SECOND-HARMONIC SUSCEPTIBILITY OF FILLED BANDS: TWO ROUTES TO A FINITE STATIC LIMIT

1. Conventions and result

Independent electrons of charge −e (e > 0) in a two-dimensional crystal, T = 0, valence bands filled, conduction bands empty.
Field and response lie along y. The field is uniform, E(t) = E e^(−iωt) + c.c., switched on slowly. Write w = ħω, with 2w below the smallest gap.
The sheet polarisation at 2ω has amplitude P = ε₀ χ(ω) E², so χ is in m²/V.
A prime means ∂/∂k_y, and ∫ₖ means ∫ dk_x dk_y/(2π)² over the Brillouin zone. Formulas are per spin until section 4.

Model of monolayer hBN: one orbital per site, on-site energy +M on B and −M on N (M > 0), nearest-neighbour hopping t, bond length d, one bond from B to N along +y. The position operator is diagonal in the orbitals.

H(k) = d(k)·σ, d = (t Re f, −t Im f, M), f = exp(i k_y d) + 2 cos(√3 k_x d/2) exp(−i k_y d/2).

As a vector, d(k) carries its argument or stands in a dot or cross product; the bond length enters through powers and phases. Let D = |d(k)|, n = d(k)/D and Δ = 2D, the band separation.

Result for the two bands:

ε₀ χ(ω) = −(3/4) e³ ∫ₖ Δ² τ / [(Δ² − w²)(Δ² − 4w²)], τ = n·(n′ × n″). (1)

As w → 0 the integrand tends to τ/Δ², which is finite because Δ ≥ 2M.

2. Route A: length gauge, density matrix

Perturbation: eE(t)r, with r the y component of position. Split r into an interband part with elements r_nm = i⟨u_n|u_m′⟩ (n ≠ m) and an intraband part. With 𝒜_n = i⟨u_n|u_n′⟩, the latter acts as

[r_intra, O]_nm = i O_nm;y, O_nm;y = O_nm′ − i(𝒜_n − 𝒜_m) O_nm.

Let ε_nm = ε_n − ε_m and f_nm = f_n − f_m. Filled bands have f_n′ = 0. Bands do not touch.

First order. From iħ ∂ρ/∂t = [H + eEr, ρ]:

ρ¹_nm = eE f_nm r_nm/(ε_nm − w).

Second order. Let C = [r, ρ¹]. Then

C_nm = i ρ¹_nm;y + Σ_l (r_nl ρ¹_lm − ρ¹_nl r_lm),
ρ²_nm = −eE C_nm/(ε_nm − 2w).

The diagonal element is ρ²_nn = eE C_nn/(2w), which carries an explicit 1/w.

Current. J = −e ∫ₖ Σ v_mn ρ²_nm, with v_mn = i ε_mn r_mn/ħ off the diagonal and v_nn = ε_n′/ħ. Also P = J/(−2iω). In the off-diagonal part write ε_nm/(ε_nm − 2w) = 1 + 2w/(ε_nm − 2w). The second piece gives

P_e = e²E ∫ₖ Σ_{n≠m} r_mn C_nm/(ε_nm − 2w). (2)

(a) Three-band part of P_e:

e³E² ∫ₖ Σ r_mn r_nl r_lm [f_lm/(ε_lm − w) − f_nl/(ε_nl − w)]/(ε_nm − 2w), with n, m, l all different.

If n and m have opposite occupation, |ε_nm| is at least the gap. If both are filled and l is empty, the bracket equals

−(ε_nm − 2w)/[(ε_lm − w)(ε_nl − w)],

and the small denominator cancels. If both are empty and l is filled, the same holds with a plus sign. If all three occupations agree, the bracket is zero. So this part is finite at w = 0.

(b) Mixed part of P_e:

i e³E² ∫ₖ Σ r_mn [f_nm r_nm/(ε_nm − w)];y/(ε_nm − 2w).

The factor f_nm keeps every denominator away from zero.

(c) Remaining current. The "1" above and the diagonal elements remain. The interband part of r drops out of the trace, since Tr(r_inter [r_inter, ρ¹]) = 0. Integration by parts moves the generalised derivative onto r_mn. Together:

J_i = −(e³E²/ħ) ∫ₖ Σ f_nm/(ε_nm − w) · [K_nm − ε_nm′ g_nm/(2w)],
K_nm = r_mn;y r_nm, g_nm = |r_nm|².

Hermiticity gives K_nm = ½ g_nm′ + iκ_nm, where g is even and κ is odd under n ↔ m. Keep the terms even under this exchange and let q = ε_nm² − w². The sum becomes

Σ f_nm [½ ε_nm g_nm′/q − ½ ε_nm′ g_nm/q + i w κ_nm/q].

The first two terms equal w² g_nm ε_nm′/q² plus the derivative of ½ ε_nm g_nm/q, which integrates to zero. Therefore

P_i = ½ e³E² ∫ₖ Σ f_nm [κ_nm/q − i w g_nm ε_nm′/q²]. (3)

The explicit 1/w is gone. P = P_e + P_i is finite as w → 0 for filled bands, and time reversal has not been used.

Two bands. Three different indices do not exist, so part (a) is zero. Let κ = κ_vc = Im(r_cv;y r_vc). The model obeys H(−k) = H(k)*, so Δ and g are even in k while Δ′ and g′ are odd and integrate to zero. Parts (b) and (c) leave

ε₀χ = e³ ∫ₖ κ {1/[(Δ−w)(Δ−2w)] + 1/[(Δ+w)(Δ+2w)] + 1/(Δ²−w²)}
= 3e³ ∫ₖ κ Δ²/[(Δ²−w²)(Δ²−4w²)]. (4)

At w = 0 the last term in braces, which comes from P_i, supplies one third of χ.

κ in terms of n. From n·σ = |c⟩⟨c| − |v⟩⟨v| follows r_cv = −(i/2) n′·s, with s = ⟨c|σ|v⟩ = e₁ − i e₂ and e₁, e₂, n a right-handed frame. The generalised derivative of s is parallel to n, and n·n′ = 0, so r_cv;y = −(i/2) n″·s. Hence

κ = ¼ Im[(n′·s*)(n″·s)] = −τ/4,

and (4) becomes (1).

3. Route B: velocity gauge, Bloch vector

Now the field enters through k → k + a(t), with a = eA/ħ and E = −∂A/∂t, so the amplitude is a = eE/(iw). The state at each k is a unit vector S = ⟨σ⟩ obeying

ħ ∂S/∂t = 2 d(k+a) × S, J = −(e/ħ) ∫ₖ d′(k+a)·S.

Let S = S₀ + a S₁ + a² S₂ with S₀ = −n. The second-order current is −(e/ħ) a² ∫ₖ Σ₂, where

Σ₂ = d′·S₂ + d″·S₁ + ½ d‴·S₀.

Dividing by −2iω,

P = i e³E² ∫ₖ Σ₂/(2w³). (5)

A finite static limit needs ∫ₖ Σ₂ to vanish at least as w³.

Equations of motion, with λ = −iw/2:

λ S₁ − d × S₁ = d′ × S₀,
2λ S₂ − d × S₂ = V, V = d′ × S₁ + ½ d″ × S₀.

The equation λX − d × X = Y is solved by X = [λY + d × Y + d(d·Y)/λ]/(λ² + D²).

First order. With L₁ = D² + λ²,

S₁ = (λD n × n′ − D² n′)/L₁.

Time reversal. H(−k) = H(k)* means that d(−k) is d(k) with its second component reversed. Each term of Σ₂ carries three k-derivatives. Terms built from dot products and D are then odd in k and integrate to zero. Terms with one triple product gain a further sign, are even, and survive.

Triple products in Σ₂:
- d″·S₁ gives λD² τ/L₁.
- d′·S₂ has denominator L₂ = D² + 4λ². Its part 2λ d′·V gives −λD² τ/L₂.
- d′·(d × V) and (d′·d)(d·V)/(2λ) contain dot products only. In the second, d·V = λD³|n′|²/L₁ cancels the 1/λ.
- d‴·S₀ contains dot products only.

Both surviving terms contain the two-photon vertex d″. The terms combine:

λD² τ (1/L₁ − 1/L₂) = 3λ³ D² τ/(L₁L₂). (6)

Alone, each term makes a contribution to χ growing as 1/w². Their sum is of order w³ and cancels the prefactor in (5). Insert λ³ = iw³/8, D² = Δ²/4, L₁ = (Δ² − w²)/4 and L₂ = (Δ² − 4w²)/4. Equation (5) becomes (1).

Size of the cancellation. By (6), the first term exceeds the sum in magnitude by the factor (Δ² − 4w²)/(3w²). For the gap of section 4 and w = 0.01 eV this factor is 1.20 × 10⁵ at the band edge.

Towards low frequency the two terms of (6) grow together as 1/w², while their sum levels off at its static value. The curves show the magnitudes of their contributions to the integrand of (1) at the band edge, for the assumed gap Δ = 2M = 6.00 eV, each divided by the static integrand τ/Δ².

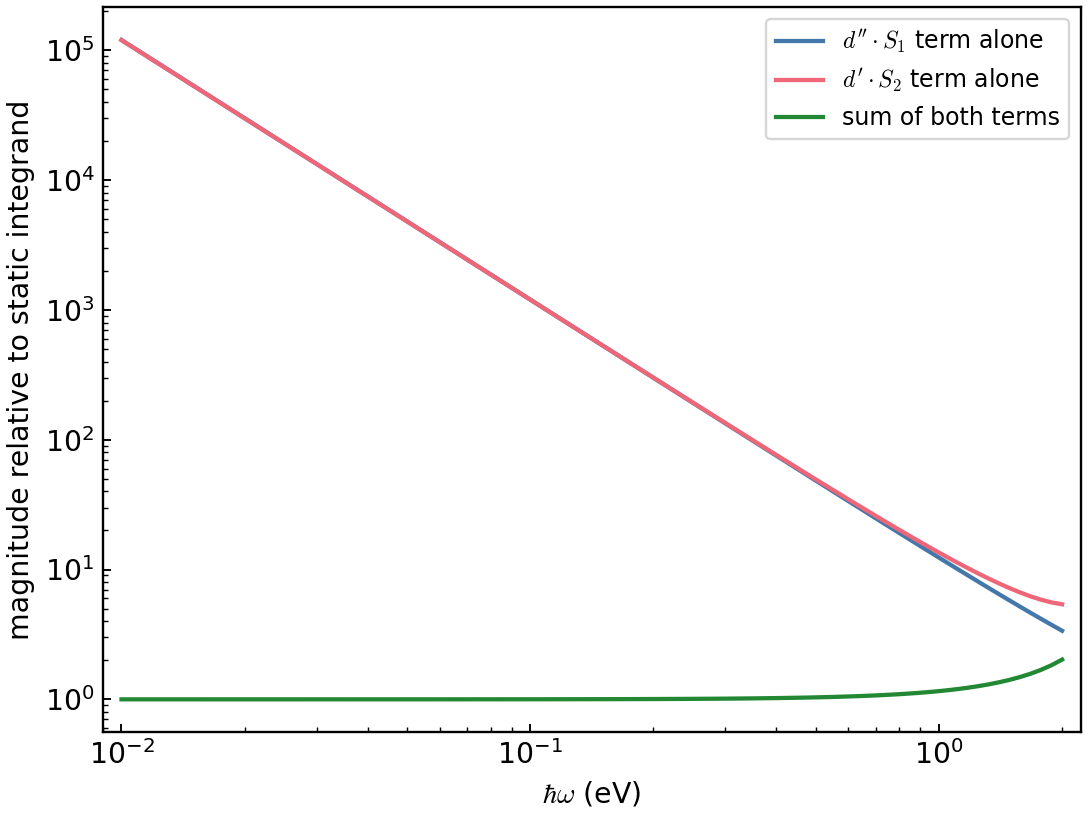

4. The honeycomb model

Let x = √3 k_x d/2 and u = 3k_y d/2. Differentiating f gives

Δ = 2√(M² + t²F), F = 1 + 4cos²x + 4 cos x cos u,
κ = 2M t² d³ G/Δ³, G = 1 − ½cos²x − ½cos x cos u.

Since |cos x| ≤ 1 and |cos u| ≤ 1, G is nowhere negative. The integrand in (4) therefore does not change sign over the zone when 2w < 2M, and exchanging the on-site energies (M → −M) reverses χ.

The unit cell has area (3√3/2)d². With a factor 2 for spin,

χ(ω) = (8/√3)(e³ M t² d/ε₀) ⟨G/[Δ(Δ² − w²)(Δ² − 4w²)]⟩, (7)

where ⟨…⟩ is the mean over x and u from 0 to 2π, a square that covers the zone twice.

Numbers for assumed parameters M = 3 eV, t = 2.5 eV, d = 0.15 nm:
- smallest gap 2M = 6.00 eV
- χ(0) = 0.00556 nm²/V
- χ at ħω = 1.2 eV: 0.00644 nm²/V, larger than the static value by the factor 1.16

These are values of the model.

5. What each route assumes

Common to both: independent electrons, a uniform field, filled bands at T = 0, 2ħω below the gap, and a position operator diagonal in the orbitals.

Route A: any number of bands that do not touch, and integrands periodic over the zone, so that total k-derivatives integrate to zero. Finiteness follows from the filling alone. Time reversal enters at the reduction to (4), where it removes the terms odd in k.

Route B: two bands, and the full k-dependence of H, so that d″ and d‴ accompany d′. Time reversal removes the dot-product terms, and the cancellation in (6) arises because the same vertex d″ enters d″·S₁ and, through V, d′·S₂ with opposite signs.